RESIDUAL TUNNELLING GAP SELECTED BY CURRENT COMPLIANCE

Conventions and premises. A Cu filament tip faces a Pt electrode across a gap of width x filled with SiO₂. The cell voltage V is positive on Cu and drops entirely across the gap. The current I is counted positive from Cu to Pt through the oxide, so electrons tunnel from Pt to Cu. The elementary charge e is positive, ln is the natural logarithm, and κ denotes the decay constant of the wave function. The transmission probability therefore decays with 2κ.

PROBLEM 1. The decay constant

At zero voltage the Fermi levels of Cu and Pt coincide. The barrier heights above this level are φ₁ at the Cu face and φ₂ at the Pt face. The gap holds no charge and is treated as planar, so the barrier top varies linearly between the faces. Image forces are left out of the model. Electrons in the oxide have the constant effective mass m, and the transmission at the Fermi level is taken as

T = exp[−(2/ħ) ∫₀ˣ √(2mφ(z)) dz].

(a) Show that T = exp(−2κx) with κ independent of x.
(b) Evaluate κ for the Cu–SiO₂–Pt model.

Solution

(a) With z measured from the Cu face, φ(z) = φ₁ + (φ₂ − φ₁)z/x. Substituting s = z/x gives

∫₀ˣ √φ(z) dz = x ∫₀¹ √(φ₁ + (φ₂ − φ₁)s) ds
= x · (2/3)(φ₂^(3/2) − φ₁^(3/2))/(φ₂ − φ₁).

The width appears as a factor in front. Define, for any two positive end heights a and b with a ≠ b,

K(a, b) = [2√(2m)/(3ħ)] · (b^(3/2) − a^(3/2))/(b − a).

Then T = exp(−2κx) with κ = K(φ₁, φ₂).

(b) The model aligns the vacuum levels at both interfaces, so each barrier height is the metal work function minus the electron affinity χ of the oxide. The compiled work functions are 4.73 eV for Cu (100) (Patra 2017) and 5.91 eV for Pt (111) (Tran 2019). The model takes these two faces. The affinity χ = 0.9 eV and the mass ratio m/mₑ = 0.5 are assumed, where mₑ is the free-electron mass. Hence

φ₁ = 3.83 eV,
φ₂ = 5.01 eV,
κ = 7.61 nm⁻¹.

Since χ and m are assumed, this κ belongs to the model.

PROBLEM 2. The gap resistance

The tip carries one spin-degenerate conduction channel. The electrode occupations are step functions at their Fermi levels. The voltage adds a linear potential to the barrier, and eV is smaller than φ₁.

(a) Write the current as an integral over energy.
(b) Find the resistance in the limit of small voltage.

Solution

(a) Measure the electron energy E from the Fermi level of Cu. The Fermi level of Pt lies higher by eV, so electrons with 0 < E < eV find filled states in Pt and empty states in Cu. An electron of energy E sees the barrier height φ₁ − E at the Cu face and φ₂ + eV − E at the Pt face. With the function K of Problem 1, the Landauer formula gives

I(V, x) = (2e/h) ∫₀^(eV) exp[−2x K(φ₁ − E, φ₂ + eV − E)] dE.

(b) As V tends to zero, both E and eV vanish in the integrand, which tends to exp(−2κx). The energy window has width eV. Therefore

I = (2e²/h) exp(−2κx) V,

and the gap resistance is

R(x) = V/I = R₀ exp(2κx), with R₀ = h/(2e²) = 12.9 kΩ.

R₀ is the value of this resistance law at x = 0, where the model channel has T = 1.

PROBLEM 3. The gap at which growth stops

The source is set to a voltage Vₐ and a compliance current I_c. It applies Vₐ as long as the current stays below I_c; otherwise it lowers the voltage so that the current equals I_c. The filament grows while V exceeds a stopping voltage V_s and stands still at V = V_s. Let Vₐ > V_s > I_c R₀, and let R(x) = R₀ exp(2κx) hold throughout.

(a) At which gap x_c does the source begin to limit the current?
(b) At which gap x_s does growth stop?
(c) What resistance does the gap then have?

Solution

(a) Limitation begins when the full source voltage drives the compliance current, Vₐ = I_c R(x_c). Taking the logarithm,

x_c = (1/(2κ)) ln(Vₐ/(I_c R₀)).

(b) Let growth start from a gap wider than x_c. Until the gap has shrunk to x_c the voltage is Vₐ, which exceeds V_s, so growth continues. Below x_c the current is fixed and the voltage follows the resistance:

V(x) = I_c R₀ exp(2κx).

This function falls as the gap shrinks. Growth thus lowers the voltage that drives it. The stopping condition V(x_s) = V_s gives

x_s = (1/(2κ)) ln(V_s/(I_c R₀)).

The logarithm is positive because V_s > I_c R₀, so a gap remains. Subtracting the two results,

x_c − x_s = (1/(2κ)) ln(Vₐ/V_s).

The distance grown under current limitation does not depend on I_c.

(c) At the stop the current is I_c and the voltage is V_s. Hence R(x_s) = V_s/I_c. Neither κ nor R₀ enters: they determine which gap provides this resistance.

PROBLEM 4. Decades of current and contact

Keep V_s, R₀ and κ fixed, with Vₐ > V_s.

(a) How does x_s change when the compliance current is raised tenfold?
(b) At which compliance current does the residual gap vanish, and what happens above it?
(c) Which compliance current doubles a given residual gap?

Solution

(a) Replacing I_c by 10 I_c divides the argument of the logarithm by 10. As long as the new gap is still positive,

x_s(10 I_c) − x_s(I_c) = −ln(10)/(2κ).

The gap shrinks by the same length for each decade, while the resistance V_s/I_c falls by a factor of 10.

(b) Setting x_s = 0 gives the contact current

I_k = V_s/R₀.

For I_c > I_k, the voltage at x = 0 would be the smaller of Vₐ and I_c R₀. Both exceed V_s. The voltage at every wider gap is at least as large, so the stopping condition is not met before the tip touches Pt. The formula for x_s therefore applies up to I_c = I_k, and above this current the gap closes.

(c) In terms of I_k,

x_s = (1/(2κ)) ln(I_k/I_c).

A doubled gap requires a doubled logarithm, so the ratio I_k/I_c must be squared. The new compliance current I_d satisfies I_k/I_d = (I_k/I_c)², or

I_d = I_c²/I_k.

PROBLEM 5. The approach to the stopping gap

Let the growth law be dx/dt = −μ(V − V_s) for V ≥ V_s, with a constant μ > 0. Time t = 0 marks the onset of current limitation, and I_c < I_k.

(a) Find V(t) and x(t).
(b) How long does it take until V lies one tenth above V_s?

Solution

(a) Introduce the reduced distance w = 2κ(x − x_s). Problem 3 then gives V = V_s exp(w). With τ = 1/(2κμV_s), the growth law becomes

τ dw/dt = −(exp(w) − 1).

Set u = exp(−w) = V_s/V. Differentiation gives

τ du/dt = −u τ dw/dt = u(exp(w) − 1) = 1 − u.

This equation is linear. The initial value is u(0) = V_s/Vₐ, so

u(t) = 1 − (1 − V_s/Vₐ) exp(−t/τ).

It follows that

V(t) = V_s/u(t),
x(t) = x_s − (1/(2κ)) ln u(t).

Since u rises towards 1 from below, x approaches x_s from above without passing it. The time constant τ does not contain I_c. Two compliance currents below I_k thus give the same voltage trace V(t) after the onset of limitation, while the gaps differ by a constant length.

(b) For V = (11/10)V_s, u = 10/11 and 1 − u = 1/11. If Vₐ exceeds (11/10)V_s, the required time is

t = τ ln[11(1 − V_s/Vₐ)].

PROBLEM 6. Dependence on the model parameters

(a) Find the change of x_s for small changes of V_s, I_c, R₀ and κ.
(b) Replace the single channel by N equal parallel channels, each with the same T. What happens to x_s and I_k?
(c) Multiply the effective mass by a factor f at fixed barrier heights, V_s, I_c and R₀. What happens to x_s?

Solution

(a) Differentiating x_s = (1/(2κ)) ln(V_s/(I_c R₀)) gives

dx_s = (1/(2κ)) (dV_s/V_s − dI_c/I_c − dR₀/R₀) − x_s dκ/κ.

Relative changes of the first three quantities act through the length 1/(2κ). A relative change of κ acts through the gap itself.

(b) The conductances add, so R₀ is replaced by R₀/N. The residual gap grows by ln(N)/(2κ), and the contact current becomes N I_k. The resistance after the stop remains V_s/I_c, so the wider gap compensates for the additional channels.

(c) By Problem 1, κ is proportional to √m. The new gap is x_s/√f.

PROBLEM 7. A Cu tip facing Pt in SiO₂ at 100 nA compliance

Use the model of Problems 1 and 2 with one channel. The source is set to Vₐ = 1 V, and the stopping voltage V_s = 0.1 V is assumed.

(a) Find the residual gap and its resistance.
(b) Find the change per decade of compliance current, the contact current, and the current that doubles the gap.
(c) Compare the gaps at 10 nA, 100 nA and 1000 nA.
(d) Find the distance grown under current limitation and the time in units of τ until V lies one tenth above V_s.
(e) Check the small-voltage resistance law at V_s against the integral of Problem 2.
(f) How far does the gap move if the tip has three equal channels, or if the effective mass is doubled?

Solution

(a) The product I_c R₀ is 1.29 mV. It is smaller than V_s, so a gap remains. The ratio V_s/(I_c R₀) is 77.5, its logarithm is 4.35, and

x_s = 4.35/(2 × 7.61 nm⁻¹) = 0.286 nm.

The resistance at the stop is V_s/I_c = 1000 kΩ.

(b) The gap changes by

ln(10)/(2κ) = 0.151 nm per decade.

Contact is reached at

I_k = V_s/R₀ = 7750 nA.

The gap is doubled at

I_d = I_c²/I_k = 1.29 nA.

(c) All three currents lie below I_k, so the gap formula applies to each:

Compliance 10 nA: gap 0.437 nm, resistance 10000 kΩ.
Compliance 100 nA: gap 0.286 nm, resistance 1000 kΩ.
Compliance 1000 nA: gap 0.135 nm, resistance 100 kΩ.

Over these two decades the resistance changes by a factor of 100, while the gap changes by 0.303 nm.

(d) Current limitation begins at x_c = 0.437 nm. From there the tip advances by

x_c − x_s = 0.151 nm.

By Problem 5, V lies one tenth above V_s after 2.29 τ. This part uses the resistance law R(x) = R₀ exp(2κx) from Vₐ down to V_s, as assumed in Problem 3.

Below the plateau at Vₐ the three curves fall as parallel lines on the logarithmic voltage axis, and each crosses V_s at its own residual gap. They give the cell voltage against the gap width for compliance currents of 10 nA, 100 nA and 1000 nA, with one channel, Vₐ = 1 V, V_s = 0.1 V and κ = 7.61 nm⁻¹ held fixed. Growth follows each curve from right to left and stops at the crossing, so the parts below V_s are not reached.

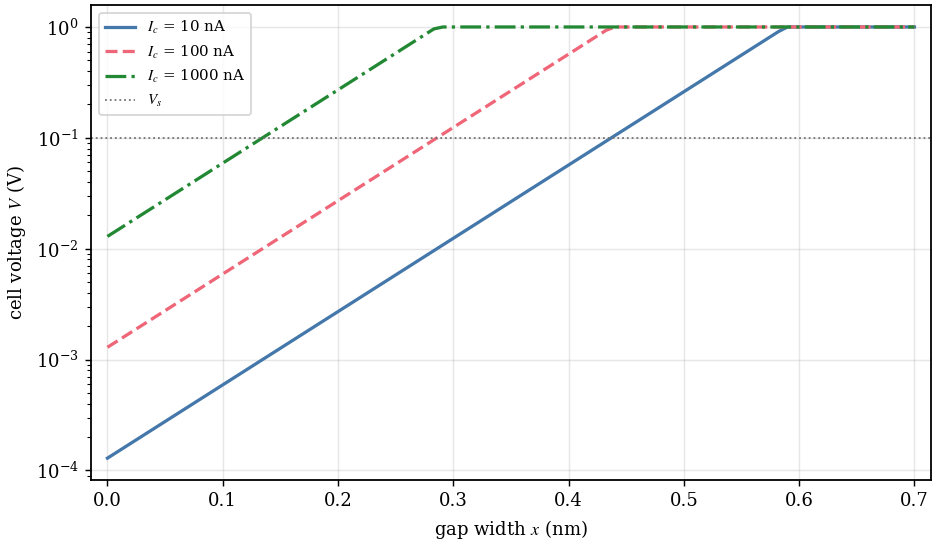

(e) Insert V = V_s and x = x_s into the integral of Problem 2. Dividing by the current I_c of the small-voltage law gives

I(V_s, x_s)/I_c = exp(2κx_s) ∫₀¹ exp[−2x_s K(φ₁ − eV_s s, φ₂ + eV_s − eV_s s)] ds,

where s = E/(eV_s). The ratio differs from 1 by 0.070 percent. At the stopping point of this model, the small-voltage law therefore reproduces the current integral to better than 1 percent.

(f) Three equal channels widen the gap by ln(3)/(2κ) = 0.0722 nm, to 0.358 nm. Doubling the effective mass with one channel reduces it to x_s/√2 = 0.202 nm.

Result. For the assumed stopping voltage, oxide affinity and effective mass, a compliance current of 100 nA leaves a gap of 0.286 nm between the Cu tip and Pt. A tenfold larger compliance current narrows it by 0.151 nm, and the gap vanishes at 7750 nA.